Dear colleague,

When an anode feeds protons into a sodium glass, and each proton takes the place of one sodium ion behind a sharp front, the current density at constant voltage $V$ is

$$J(t)=\frac{V}{\sqrt{(\rho_0L)^2+2(\rho_1-\rho_0)Vt/(eN)}}$$

until the front reaches the cathode. Here $L$ is the thickness of the glass, $N$ the number density of its mobile ions, $e>0$ the elementary charge, $\rho_0$ the resistivity of the original glass and $\rho_1$ that of the exchanged glass. I derive this law below, find the interval in which it is a $t^{-1/2}$ tail, show why the front stays sharp when $\rho_1>\rho_0$, and work one example for you.

## Premises and conventions

Let the glass sheet of your anodic-bonding stack fill $0<x<L$, with the anode at $x=0$ and the cathode at $x=L$. The current density $J$ and the field $E$ count as positive when they point toward the cathode. The voltage $V>0$ is the potential of the anode minus that of the cathode; it is switched on at $t=0$ and then held constant. My premises are these.

1. The glass is a continuum of fixed thickness at a uniform, constant temperature $T$, and nothing varies in the plane of the sheet.
2. At $t=0$ the mobile charges are sodium ions of uniform density $N$, compensated by an immobile charge density $-eN$ of the network. Electrons and oxygen ions carry no current.
3. The anode is non-blocking: it supplies protons as fast as the glass conducts them away, and it supplies no sodium. The cathode removes whichever cation arrives. Neither electrode takes up any part of the voltage.
4. Protons replace sodium one for one, so that the two densities add up to $N$ at every point. The glass is treated as neutral, and the displacement current is dropped.
5. A sharp front at $x=s(t)$, with $s(0)=0$, separates the two species. Behind it, at $x<s$, the mobile ions are protons; ahead of it they are sodium ions.
6. Each region obeys Ohm's law with a constant resistivity, $\rho_1$ behind the front and $\rho_0$ ahead of it, and $\rho_1>\rho_0$.

These premises are the range of validity of the result. I abbreviate

$$\Delta\rho=\rho_1-\rho_0>0,\qquad r=\frac{\rho_1}{\rho_0}>1 .$$

## The front moves with the charge passed

Conservation of charge reads $\partial q/\partial t+\partial J/\partial x=0$, where $q$ is the net charge density. Premise 4 sets $q=0$, so $J$ does not depend on $x$. The same $J(t)$ therefore flows through both regions, and it equals the current in your external circuit divided by the area of the sheet.

Now count the protons. By premises 4 and 5 the exchanged layer holds $Ns$ of them per unit area. By premise 3 they enter at the anode at the rate $J/e$ per unit area, and none leaves while $s<L$. Hence

$$eN\,\frac{ds}{dt}=J. \tag{1}$$

Counting the sodium gives the same equation, since the remaining amount $N(L-s)$ decreases through the cathode at the rate $J/e$. Integrating from $s(0)=0$ gives the charge passed per unit area,

$$Q(t)=\int_0^tJ(t')\,dt'=eN\,s(t). \tag{2}$$

The integral of your current record is thus proportional to the depth of the front.

## The two regions share the voltage

By premise 6 the field is uniform in each region, with the values

$$E_1=\rho_1J\quad(x<s),\qquad E_0=\rho_0J\quad(x>s). \tag{3}$$

Because the electrodes take up no voltage, the integral of the field across the glass equals $V$, that is, $V=E_1s+E_0(L-s)$. Inserting (3) gives

$$V=JR,\qquad R=\rho_1s+\rho_0(L-s)=\rho_0L+\Delta\rho\,s. \tag{4}$$

The quantity $R$ is the resistance of the sheet multiplied by its area. The difference $\Delta\rho$ appears because an advance $ds$ of the front adds a slice of resistivity $\rho_1$ and removes an equally thick slice of resistivity $\rho_0$.

## Integration

Differentiate $R$ in (4), then use (1) for $ds/dt$ and $J=V/R$ for the current:

$$\frac{dR}{dt}=\Delta\rho\,\frac{ds}{dt}=\frac{\Delta\rho\,J}{eN}=\frac{\Delta\rho\,V}{eN\,R}.$$

Multiplication by $2R$ turns the left side into the derivative of $R^2$ and leaves a constant on the right:

$$\frac{d(R^2)}{dt}=\frac{2\,\Delta\rho\,V}{eN}.$$

The initial condition $s(0)=0$ means $R(0)=\rho_0L$, so

$$R^2=(\rho_0L)^2+\frac{2\,\Delta\rho\,Vt}{eN}. \tag{5}$$

We take the positive root, since $R$ is a sum of two resistances. Then $J=V/R$ is the announced law,

$$\boxed{\,J(t)=\frac{V}{\sqrt{(\rho_0L)^2+2(\rho_1-\rho_0)Vt/(eN)}}\,}\qquad(s\le L). \tag{6}$$

It contains one scale of current and one of time. The first is the initial current density, and the second is the time at which the two terms of (5) are equal:

$$J_0=\frac{V}{\rho_0L},\qquad t_c=\frac{eN(\rho_0L)^2}{2\,\Delta\rho\,V}=\frac{eN\rho_0L^2}{2(r-1)V}. \tag{7}$$

With these, (5) reads $R=\rho_0L\sqrt{1+t/t_c}$. Solving (4) for $s=(R-\rho_0L)/\Delta\rho$ gives the position of the front along with the current:

$$J=\frac{J_0}{\sqrt{1+t/t_c}},\qquad s=\frac{L}{r-1}\left(\sqrt{1+t/t_c}-1\right). \tag{8}$$

To first order in $t/t_c$, the current falls linearly, $J\approx J_0\,[1-t/(2t_c)]$, and the front advances at the speed $J_0/(eN)$.

## The crossing

The front reaches the cathode when $s=L$, which by (8) requires $\sqrt{1+t/t_c}=r$. The crossing time is therefore

$$t_L=(r^2-1)\,t_c=\frac{eNL^2(\rho_0+\rho_1)}{2V}, \tag{9}$$

where the second form follows from (7) and $r^2-1=(r-1)(r+1)$. You can obtain it directly as well: (1) and (4) give $dt=eNR\,ds/V$, and the mean of $R$ over $0<s<L$ is $(\rho_0+\rho_1)L/2$ because $R$ is linear in $s$.

After $t_L$ the glass holds no mobile sodium. Protons enter at the anode and leave at the cathode at equal rates, the resistivity is $\rho_1$ throughout, and the current density stays at

$$J_L=\frac{V}{\rho_1L}=\frac{J_0}{r}\qquad(t\ge t_L). \tag{10}$$

Equation (8) gives the same value at $t=t_L$, so the current is continuous. Its time derivative jumps from $-J_0/(2r^3t_c)$ to zero, and the crossing shows in the record as a kink followed by a plateau.

By (3), the field in the exchanged layer falls from $\rho_1J_0=rV/L$ at the start to $V/L$ at the crossing. Premise 6 thus asks the exchanged glass to be ohmic up to $r$ times the mean applied field.

## The tail and its window

Taking the factor $t/t_c$ out of the root in (8) gives

$$J=\frac{J_{\rm tail}}{\sqrt{1+t_c/t}},\qquad J_{\rm tail}=J_0\sqrt{\frac{t_c}{t}}=\sqrt{\frac{eNV}{2\,\Delta\rho\,t}}. \tag{11}$$

For $t_c\ll t\le t_L$ the current therefore approaches a $t^{-1/2}$ tail from below. The thickness has cancelled from $J_{\rm tail}$, and its amplitude grows as $\sqrt V$. No diffusion term has entered the derivation: the exponent follows from a resistance that rises linearly with the charge passed.

On a plot of $\ln J$ against $\ln t$, the local slope of (8) is

$$m=\frac{d\ln J}{d\ln t}=-\frac{t}{2(t+t_c)}. \tag{12}$$

It starts at zero and reaches $-\tfrac12(1-r^{-2})$ just before the crossing. The ratio $r$ thus fixes how closely the slope approaches $-1/2$ before the tail is cut off.

To define the window of the tail, choose a tolerance $\delta$ between 0 and 1 and require $J\ge(1-\delta)J_{\rm tail}$. By (11) this is equivalent to $t/(t+t_c)\ge(1-\delta)^2$. Solving for $t$, and using $1-(1-\delta)^2=\delta(2-\delta)$, gives

$$t_\delta\le t\le t_L,\qquad t_\delta=\frac{(1-\delta)^2}{\delta(2-\delta)}\,t_c. \tag{13}$$

Since $1+t_\delta/t_c=1/[\delta(2-\delta)]$ and $1+t_L/t_c=r^2$, the window has a nonzero length when $r^2\delta(2-\delta)>1$. Both of its ends are proportional to $t_c$. Changing the voltage or the thickness therefore shifts the window along a logarithmic time axis without changing the number of decades it spans.

## Why the front stays sharp

I now set premise 5 aside and allow a mixed region, in which protons make up a fraction $c(x,t)$ of the mobile ions and sodium the fraction $1-c$. In its place I assume that each species has a mobility independent of composition and field, and a diffusion coefficient given by the Einstein relation. To reproduce the two resistivities, the mobilities must be $\mu_1=1/(eN\rho_1)$ for protons and $\mu_0=1/(eN\rho_0)$ for sodium. With the thermal voltage $U_T=k_BT/e$, where $k_B$ is Boltzmann's constant, the Nernst–Planck particle fluxes are

$$\Gamma_{\rm H}=N\mu_1\left[cE-U_T\frac{\partial c}{\partial x}\right],\qquad \Gamma_{\rm Na}=N\mu_0\left[(1-c)E+U_T\frac{\partial c}{\partial x}\right]. \tag{14}$$

They add up to $J/e$, and conservation of protons requires $N\,\partial c/\partial t+\partial\Gamma_{\rm H}/\partial x=0$.

Consider first the drift terms by themselves. Both species feel the same field, so the protons carry the fraction

$$f(c)=\frac{\mu_1c}{\mu_1c+\mu_0(1-c)}=\frac{c}{r-(r-1)c}$$

of the current. Writing $v=J/(eN)$, we have $\Gamma_{\rm H}=Nvf(c)$, and the conservation law becomes

$$\frac{\partial c}{\partial t}+v\,f'(c)\,\frac{\partial c}{\partial x}=0,\qquad f'(c)=\frac{r}{[r-(r-1)c]^2}. \tag{15}$$

A given value of $c$ thus travels at the speed $vf'(c)$. For $r>1$ this speed increases with $c$, from $v/r$ at $c=0$ to $rv$ at $c=1$. In a profile that falls from the anode toward the cathode, the proton-rich rear catches up with the leading edge, and the profile steepens into a step. Conservation of protons across the step gives it the speed $v[f(1)-f(0)]=v$, in agreement with (1). For $r<1$ the order of the speeds is reversed and a step spreads out, so the condition $\rho_1>\rho_0$ is what sustains premise 5.

Next restore diffusion, which gives the front a finite width. At fixed $J$ in an unbounded glass, look for a profile that depends on $\xi=x-vt$, with $c\to1$ far behind and $c\to0$ far ahead. The conservation law then says that $\Gamma_{\rm H}-Nvc$ is constant, and the constant is zero because both terms vanish far ahead. Hence $\Gamma_{\rm H}=Nvc$, and the rest of the current is $\Gamma_{\rm Na}=Nv(1-c)$. Insert these in (14), use $v/\mu_1=E_1$ and $v/\mu_0=E_0$, and solve each equation for the field:

$$E=E_1+\frac{U_T}{c}\frac{dc}{d\xi},\qquad E=E_0-\frac{U_T}{1-c}\frac{dc}{d\xi}. \tag{16}$$

Equating the two expressions, with $1/c+1/(1-c)=1/[c(1-c)]$, gives

$$\frac{dc}{d\xi}=-\frac{c(1-c)}{w},\qquad w=\frac{U_T}{E_1-E_0}=\frac{U_T}{\Delta\rho\,J}. \tag{17}$$

Separate the variables and put the origin of $\xi$ where $c=1/2$. Substituting (17) back into (16) then supplies the field:

$$c=\frac{1}{1+\exp(\xi/w)},\qquad E=E_0+(E_1-E_0)\,c. \tag{18}$$

This profile satisfies $c(-\xi)=1-c(\xi)$, so the protons missing behind its midpoint equal in number those present ahead of it. Because $E$ is linear in $c$, the same cancellation holds for the integral of the field. The smooth front therefore contains as many protons, and drops as much voltage, as a step at its midpoint, and (1) and (4) keep their form.

To apply this profile to the sheet, I require that the front be far from both electrodes, $w\ll s$ and $w\ll L-s$, and that the current change little while the front advances by $w$. From (4) we have $|dJ/ds|/J=\Delta\rho/R$ and $\Delta\rho\,Js=V(1-J/J_0)$. Combining these with (17) gives

$$\frac{w}{J}\left|\frac{dJ}{ds}\right|=\frac{U_T}{V},\qquad \frac{w}{s}=\frac{U_T/V}{1-J/J_0}. \tag{19}$$

The first ratio is constant, and the second decreases as the current falls. Both are small when $V\gg U_T$ and $t$ is of order $t_c$ or later.

## The terms dropped in premise 4

Give the glass a uniform permittivity $\varepsilon$. The field (18) varies across the front, so Gauss's law requires there a net charge density $q=\varepsilon\,dE/d\xi=-\varepsilon U_T\,c(1-c)/w^2$. Its magnitude is largest at $c=1/2$, where its ratio to the mobile charge density is

$$\eta=\frac{|q|_{\max}}{eN}=\frac{\varepsilon U_T}{4eNw^2}. \tag{20}$$

The motion of the front produces a displacement current $\varepsilon\,\partial E/\partial t=-vq$, whose ratio to $J=eNv$ is likewise at most $\eta$ in magnitude. By (17) the width grows as the current falls, so $\eta$ decreases with time.

Away from the front, the displacement current is $\varepsilon\rho_1\,dJ/dt$ in the exchanged layer and $\varepsilon\rho_0\,dJ/dt$ in the original glass. The first is the larger in magnitude, and (8) bounds it:

$$\frac{\varepsilon\rho_1}{J}\left|\frac{dJ}{dt}\right|=\frac{\varepsilon\rho_1}{2(t+t_c)}\le\zeta,\qquad \zeta=\frac{\varepsilon\rho_1}{2t_c}. \tag{21}$$

The solution is consistent with premise 4 when $\eta\ll1$ and $\zeta\ll1$.

## What your current record determines

Squaring and inverting (6) gives a straight line over the whole interval from switch-on to the crossing:

$$\frac{1}{J^2}=\left(\frac{\rho_0L}{V}\right)^2+\frac{2\,\Delta\rho}{eNV}\,t. \tag{22}$$

With $V$ and $L$ known, its intercept gives you $\rho_0$ and its slope gives $\Delta\rho/N$. Two sheets that agree in these quantities carry the same current until one of the fronts arrives, so this part of the record does not separate $\rho_1$ from $N$. The crossing separates them: the plateau (10) gives $\rho_1$, and by (2) the charge passed up to the kink, $Q_L=eNL$, gives $N$. Inserting these in (9) yields

$$t_L=\frac{Q_L}{2}\left(\frac{1}{J_0}+\frac{1}{J_L}\right). \tag{23}$$

You can read all four quantities in (23) from one record, so it tests the premises without an adjustable parameter.

## Numerical illustration

Take a sheet of thickness 100 µm with $r$ = 50 at 300 V. For the remaining parameters I assume a model glass with $\rho_0$ = 10⁷ Ω cm, $N$ = 10²¹ cm⁻³ and a relative permittivity of 5, held at an assumed temperature of 600 K. The values that rest on these assumed parameters are the model's.

The shape of the curve follows from $r$ without them. The current falls by the factor 50 between switch-on and the crossing, and (9) gives $t_L/t_c$ = 2499. For a tolerance $\delta$ = 0.05, the window (13) opens at $t_\delta/t_c$ = 9.26 and spans 2.43 decades of time.

For the model glass, (7) gives $J_0$ = 3 mA/cm² and $t_c$ = 5.45 s. The front crosses at $t_L$ = 1.36 × 10⁴ s, after a charge $Q_L$ = 1.60 C/cm² has passed. Meanwhile the field in the exchanged layer falls from 150 V/µm to 3 V/µm. Equations (6), (8), (11) and (12) give the following values, with the last slope taken just before the kink.

| Time | $t$ (s) | $s$ (µm) | $J$ (mA/cm²) | $J_{\rm tail}$ (mA/cm²) | $m$ |
|---|---|---|---|---|---|
| $t_c$ | 5.45 | 0.845 | 2.12 | 3 | -0.2500 |
| $10\,t_c$ | 54.5 | 4.73 | 0.905 | 0.949 | -0.4545 |
| $10^2\,t_c$ | 545 | 18.5 | 0.299 | 0.300 | -0.4950 |
| $10^3\,t_c$ | 5450 | 62.5 | 0.0948 | 0.0949 | -0.4995 |
| $t_L$ | 1.36 × 10⁴ | 100 | 0.0600 | 0.0600 | -0.4998 |

When the window opens, the front lies at a depth of 4.50 µm and has the width $w$ = 1.13 nm. At that moment the ratios (19) to (21) are $U_T/V$ = 1.7 × 10⁻⁴, $w/s$ = 2.5 × 10⁻⁴, $\eta$ = 0.0028 and $\zeta$ = 2.0 × 10⁻⁵. All four are below one percent, and none of them grows afterwards. The width (17) increases to 17.6 nm at the current $J_L$, so the remaining condition $w\ll L-s$ holds until the front is within a distance of that order from the cathode.

The full current density, (8) followed by the plateau (10), is compared below with the tail $J_{\rm tail}$ of (11) on logarithmic axes, for the model sheet with $L$ = 100 µm, $r$ = 50 and $V$ = 300 V. The current stays near $J_0$ at first, bends over around $t_c$ and approaches the tail from below, coming within 5 percent of it at $t_\delta$. At $t_L$ you see the kink, where the current leaves the tail and settles on the plateau $J_L$.

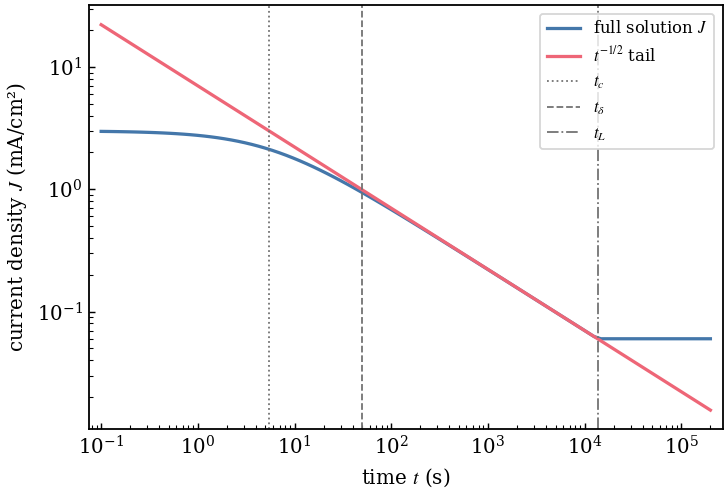

The model sheet thus follows the $t^{-1/2}$ tail to within 5 percent from 50.4 s to 1.36 × 10⁴ s, and from then on it carries the constant current density 0.0600 mA/cm².